The Caldeira–Leggett action: friction as a non-local term in imaginary time

1. Premises and conventions

A particle of mass M and coordinate q moves in a potential V(q). It is coupled to independent harmonic oscillators with coordinates x_j, masses m_j and frequencies ω_j > 0. The coupling is linear in q and in x_j, with constants c_j:

H = p²/(2M) + V(q) + Σ_j { p_j²/(2m_j) + (m_jω_j²/2) [x_j − c_j q/(m_jω_j²)]² }.   (1)

Expanding the square gives the coupling −c_j x_j q and the counterterm c_j²q²/(2m_jω_j²). With the counterterm, the minimum of the potential energy over all x_j at fixed q is V(q).

Particle and bath are in equilibrium at temperature T. Write β = 1/(k_B T) and θ = ħβ. Feynman's path integral gives the partition function as a sum over paths of period θ in imaginary time τ:

Z = ∫ Dq Π_j Dx_j exp[−(S_P + Σ_j S_j)/ħ],

S_P = ∫₀^θ [M q̇²/2 + V(q)] dτ,

S_j = ∫₀^θ (m_j/2) { ẋ_j² + ω_j² [x_j − c_j q/(m_jω_j²)]² } dτ.

A dot means d/dτ. Our Fourier convention is

q(τ) = Σ_n q_n exp(iν_n τ),   ν_n = 2πn/θ,

with n running over all integers, and likewise for x_j. Paths are real, so q_(−n) is the complex conjugate of q_n. Parseval's theorem reads ∫₀^θ q² dτ = θ Σ_n |q_n|².

2. Integrating out the bath

Take one oscillator and drop the index j. By Parseval's theorem its action is a sum over modes:

S_j = θ Σ_n { (m/2)(ν_n² + ω²)|x_n|² − c Re(x_n* q_n) + c²|q_n|²/(2mω²) }.

Complete the square by setting y_n = x_n − c q_n/[m(ν_n² + ω²)]. Since 1/ω² − 1/(ν_n² + ω²) = ν_n²/[ω²(ν_n² + ω²)],

S_j = θ Σ_n { (m/2)(ν_n² + ω²)|y_n|² + [c²/(2mω²)] ν_n² |q_n|²/(ν_n² + ω²) }.   (2)

The counterterm supplies the 1/ω² in that difference, and so makes the coefficient of |q_n|² vanish at n = 0 and positive at every other n.

At fixed q the change from x_n to y_n is a shift with unit Jacobian. The integral over the y_n is therefore the partition function of a free oscillator, which does not depend on q. Calling the product of these factors Z_bath, we have

Z = Z_bath ∫ Dq exp(−S[q]/ħ),   S = S_P + S_B,

S_B = (θ/2) Σ_n |q_n|² Σ_j [c_j²/(m_jω_j²)] ν_n²/(ν_n² + ω_j²).   (3)

3. Expressing the bath through the friction

In real time t, the Hamiltonian (1) gives m_j d²x_j/dt² + m_jω_j² x_j = c_j q. Solving this driven oscillator and integrating once by parts gives

x_j − c_j q/(m_jω_j²) = (free oscillation) − [c_j/(m_jω_j²)] ∫₀^t cos[ω_j(t − t′)] (dq/dt′) dt′.

The bath force on the particle is the left side multiplied by c_j and summed over j. With the free oscillations collected into a force ξ(t), the particle obeys

M d²q/dt² + M ∫₀^t γ(t − t′) (dq/dt′) dt′ + dV/dq = ξ(t),

γ(t) = (1/M) Σ_j [c_j²/(m_jω_j²)] cos(ω_j t).

Define the spectral density J(ω) = (π/2) Σ_j [c_j²/(m_jω_j)] δ(ω − ω_j), which is non-negative. The Laplace transform of cos(ωt) is z/(z² + ω²), so that of the friction kernel is

γ̂(z) = (1/M) Σ_j [c_j²/(m_jω_j²)] z/(z² + ω_j²) = [2/(πM)] ∫₀^∞ [J(ω)/ω] z/(z² + ω²) dω.   (4)

The sum over j in (3) is thus M|ν_n| γ̂(|ν_n|), and the effective action is

S[q] = ∫₀^θ [M q̇²/2 + V(q)] dτ + (Mθ/2) Σ_n |ν_n| γ̂(|ν_n|) |q_n|².   (5)

This is the Caldeira–Leggett action. It holds for any V and any coupling strength under premise (1) and thermal equilibrium.

4. The same term in imaginary time

For 0 < u < θ define

D_ω(u) = Σ_l exp(−ω|u + lθ|) = cosh[ω(θ/2 − u)]/sinh(ωθ/2),

G(u) = (1/π) ∫₀^∞ J(ω) D_ω(u) dω.   (6)

Here l runs over all integers, and the closed form follows from two geometric series. Both functions are continued with period θ. The sum over l unfolds an integral over one period into one over the whole axis:

∫₀^θ D_ω(u) cos(ν_n u) du = ∫ exp(−ω|u|) cos(ν_n u) du = 2ω/(ν_n² + ω²).

Subtract this from its value at n = 0, multiply by J(ω)/π, integrate over ω and compare with (4):

∫₀^θ G(u) [1 − cos(ν_n u)] du = (2/π) ∫₀^∞ [J(ω)/ω] ν_n²/(ν_n² + ω²) dω = M|ν_n| γ̂(|ν_n|).   (7)

Parseval's theorem, applied to the difference between a path and its shifted copy, gives

∫₀^θ [q(τ + u) − q(τ)]² dτ = 2θ Σ_n |q_n|² [1 − cos(ν_n u)].

Multiply by G(u)/4 and integrate over u. By (7) the right side becomes the bath term of (5), so

S_B = (1/4) ∫₀^θ dτ ∫₀^θ dτ′ G(τ − τ′) [q(τ) − q(τ′)]².   (8)

The term is non-local: it links the positions at every pair of imaginary times. Because J and D_ω are non-negative, S_B is never negative. It vanishes on constant paths.

5. Ohmic friction

Take J(ω) = ηω below a cutoff ω_c and zero above it, with η = Mγ₀. Equation (4) gives γ̂(z) = (2γ₀/π) arctan(ω_c/z), which tends to γ₀ as ω_c → ∞. All integrands are non-negative and grow with ω_c, so the monotone convergence theorem allows this limit inside (5) and (8).

In (6), each exponential contributes ∫₀^∞ ω exp(−ω|s|) dω = 1/s², with s = u + lθ. The partial-fraction expansion of 1/sin² then gives

G(u) = (η/π) Σ_l 1/(u + lθ)² = (η/π) (π/θ)²/sin²(πu/θ).

The Ohmic bath term is therefore

S_B = (ηθ/2) Σ_n |ν_n| |q_n|²
  = [η/(4π)] ∫₀^θ dτ ∫₀^θ dτ′ (π/θ)² [q(τ) − q(τ′)]²/sin²[π(τ − τ′)/θ].   (9)

For a smooth periodic path the numerator vanishes quadratically wherever the denominator does, so the integral is finite. For η > 0 it is positive on every non-constant path.

6. Consequence for tunnelling

Let V have two neighbouring minima with V = 0, separated by a barrier of the form V_b − Mω_b²q²/2 near its top at q = 0. We add the semiclassical premise: hopping is incoherent, with rate Γ = A exp(−S‡/ħ) and S‡ ≫ ħ. Here S‡ is the action at the saddle point between the wells. To define it, take a continuous family of periodic paths leading from the constant path in one well to the constant path in the other, and note its largest action. S‡ is the lowest such maximum over all families.

By (9), raising η lowers the action of no path. It therefore lowers neither the maximum along a family nor the lowest of these maxima, and S‡ is a non-decreasing function of η.

Where the saddle path q‡ varies smoothly with η, its shift drops out of the first derivative, because S is stationary there. Hence

dS‡/dη = (θ/2) Σ_n |ν_n| |q‡_n|².   (10)

This is positive for a non-constant saddle path, called an instanton, which describes tunnelling. It is zero for the constant path q = 0, whose action θV_b gives the Arrhenius factor exp(−βV_b). Friction coupled to position thus suppresses tunnelling in the sense that it raises the exponent. The inequality concerns S‡ and places no bound on the prefactor A.

Expanding (5) to second order about q = 0, with Ohmic friction, gives

S = θV_b + (Mθ/2) Σ_n (ν_n² + γ₀|ν_n| − ω_b²) |q_n|².

The mode n = 0 is unstable at every temperature. The modes n = ±1 become unstable when ν_1² + γ₀ν_1 < ω_b², that is, below

T_c = [ħ/(2πk_B)] [√(ω_b² + γ₀²/4) − γ₀/2].   (11)

Below T_c a family of paths can bypass q = 0 at lower action, so S‡ < θV_b and the saddle is an instanton. By (11), friction lowers T_c.

7. Illustration: a model of H hopping on Cu(001)

Let q be the position of the H atom along the line between two adsorption sites a distance a apart, and assume V(q) = V_b cos²(πq/a). Treat the electron–hole pairs of the metal as the oscillators of (1), with a constant electronic density of states and a constant coupling. With f the Fermi function, the net weight of transitions at energy ħω is then proportional to ∫ [f(ε) − f(ε + ħω)] dε = ħω, so the bath is Ohmic. We calculate S‡ to first order in η, for which (10) requires the frictionless instanton.

At η = 0 a stationary path obeys M q̈ = dV/dq. With φ = 2πq/a this is the pendulum equation

d²φ/dτ² = −ω_b² sin φ,   ω_b² = 2π²V_b/(Ma²).

Its oscillating solution is sin(φ/2) = κ sn(ω_bτ), where sn, cn and dn are the Jacobi functions of modulus κ. Let 𝒦 and ℰ be the complete elliptic integrals of the first and second kind of that modulus, and 𝒦′ the first-kind integral of modulus √(1 − κ²). The period 4𝒦/ω_b rises monotonically with κ from 2π/ω_b. Between half the frictionless T_c and T_c itself, θ therefore accommodates one full swing and no more, and 4𝒦 = ω_bθ fixes κ.

Along this path M q̇²/2 + V = V_b[2 dn²(ω_bτ) − (1 − κ²)]. The integral of dn² over an interval 4𝒦 is 4ℰ, so the frictionless action is

S₀ = 4(V_b/ω_b) [2ℰ − (1 − κ²)𝒦].   (12)

Integrating dφ/dτ = 2κω_b cn(ω_bτ) with the Fourier series of cn gives

q‡(τ) = (2a/π) Σ sin(ν_n τ)/[n cosh(nb)],   b = π𝒦′/(2𝒦),

where the sum runs over positive odd n. Thus |q‡_n| = a/[πn cosh(nb)], with the same value at −n. Equation (10) gives S‡ = S₀ + ΔS to first order in η, with

ΔS = (2ηa²/π) Σ 1/[n cosh²(nb)],   (13)

again summed over positive odd n.

Take M = 1.008 amu and T = 50 K. Assume a = 2.5 Å, V_b = 0.15 eV and γ₀ = 1 ps⁻¹. The results below belong to this model.

The barrier frequency corresponds to ħω_b = 44.3 meV. Equation (11) gives T_c = 81.9 K without friction and 81.3 K with it, so T lies in the single-swing range. The period condition gives κ = 0.948, and hence b = 0.985.

From (12), S₀/ħ = 26.4, which is smaller than the Arrhenius exponent βV_b = 34.8. From (13), electron–hole-pair friction adds ΔS/ħ = 0.274. To first order in η in the exponent, it multiplies the exponential factor of the model's hopping rate by exp(−ΔS/ħ) = 0.76.

The suppression fades as T rises towards T_c, because the instanton shrinks to the constant path q = 0, on which the bath term vanishes. The curves show the first-order factor exp(−ΔS/ħ) from (13) against temperature in the single-swing range, for γ₀ = 0.5, 1 and 2 ps⁻¹ with M, a and V_b held fixed. On cooling, the path swings further towards the two wells, and the same friction adds more to the exponent.

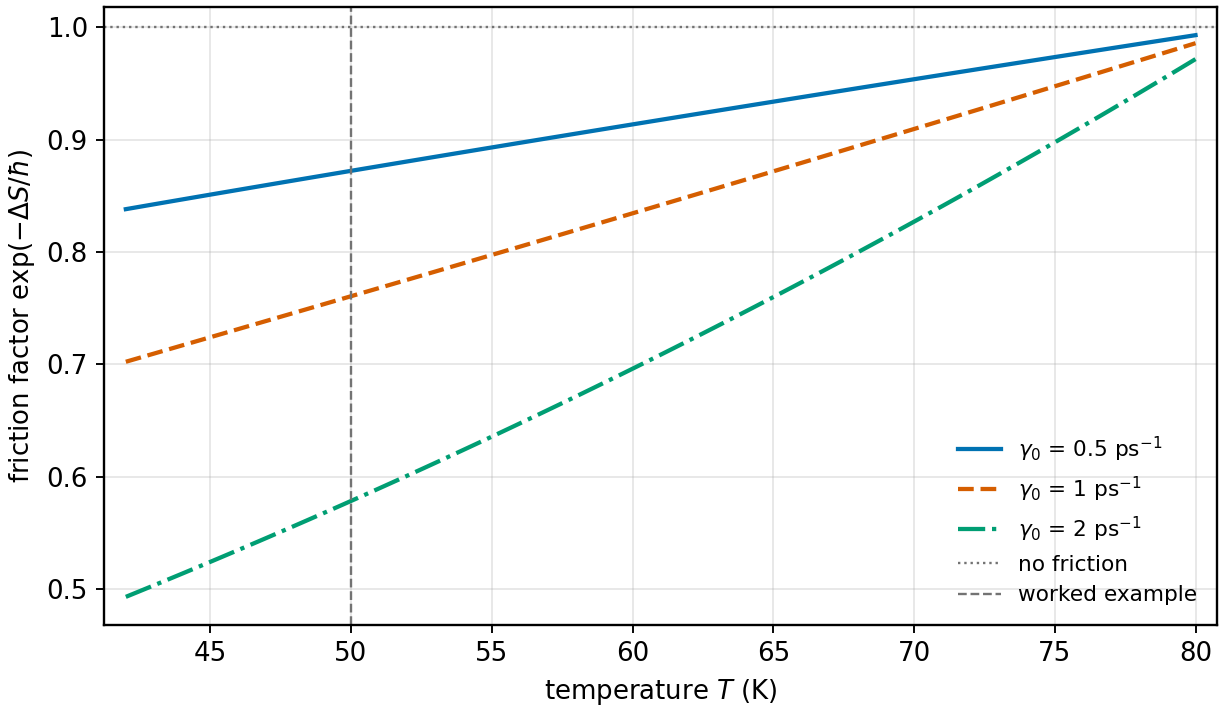

